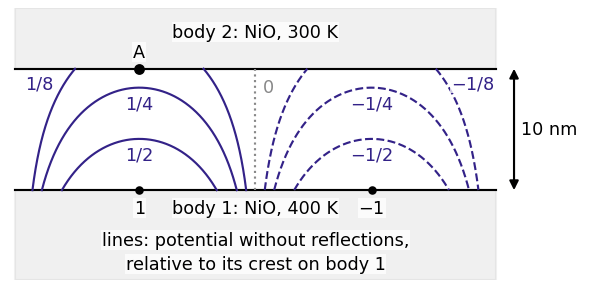

The authors conclude from this figure that the mode drawn carries little heat between the two NiO surfaces, because so little of its potential reaches body 2. The decay is drawn correctly, but the conclusion doesn't follow from it. The lines omit reflections, and they carry no information about how strongly body 2 absorbs.

The figure does supply one of the two quantities needed. Call $a$ the potential at A relative to the crest directly below it. No line passes through A, but along that vertical the potential falls by equal factors over equal heights. The tops of the 1/2 and 1/4 arcs, measured against the 10 nm arrow, give the halving distance $h$, and then $a = 2^{-10\,\text{nm}/h}$.

The missing quantity is the complex reflection factor $r=(\varepsilon-1)/(\varepsilon+1)$, where $\varepsilon$ is the permittivity at the frequency of the mode. For two identical surfaces in the electrostatic limit, the transmission, which can't exceed 1, is

$$\mathcal T=\frac{4\,(\operatorname{Im} r)^2a^2}{|1-r^2a^2|^2}.$$

The numerator contains the thermal source strength of one body and the absorption of the other, each proportional to $\operatorname{Im} r$. The denominator sums the repeated reflections.

I ask the authors to insert their reading of $a$ for two photon energies. The values of $r$ below come from a one-phonon model of NiO with rough typical parameters:

| Photon energy | $r$ |
|---|---|
| 0.060 eV | $1.30+0.06i$ |
| 0.069 eV | $0.70+5.12i$ |

At 0.060 eV, $\mathcal T$ comes out below one thousandth. At 0.069 eV, the surface phonon resonance, it is 1 to within about a percent. The figure is the same in both cases, since the arcs depend on the lateral wavelength and not on the frequency. It therefore can't decide between a mode that is almost blocked and one that crosses as well as any mode can.

The resonant result can be checked by comparing $1/a$ with $|r|$ at 0.069 eV. For identical surfaces, transmission is complete when the two are equal. A magnitude of $r$ above 1 breaks no energy balance here, because $r$ compares amplitudes of non-propagating fields, not incoming and outgoing power.

To support a statement about this mode, the authors should give its frequency and the complex $r$ of both surfaces, and report $\mathcal T$ beside the drawing. A statement about the total heat flux needs more: $\mathcal T$ must be summed over all lateral wavevectors and frequencies, weighted by the difference in thermal energy between 400 K and 300 K. Otherwise, the claim should be limited to what is drawn, the decay of the direct potential across the gap.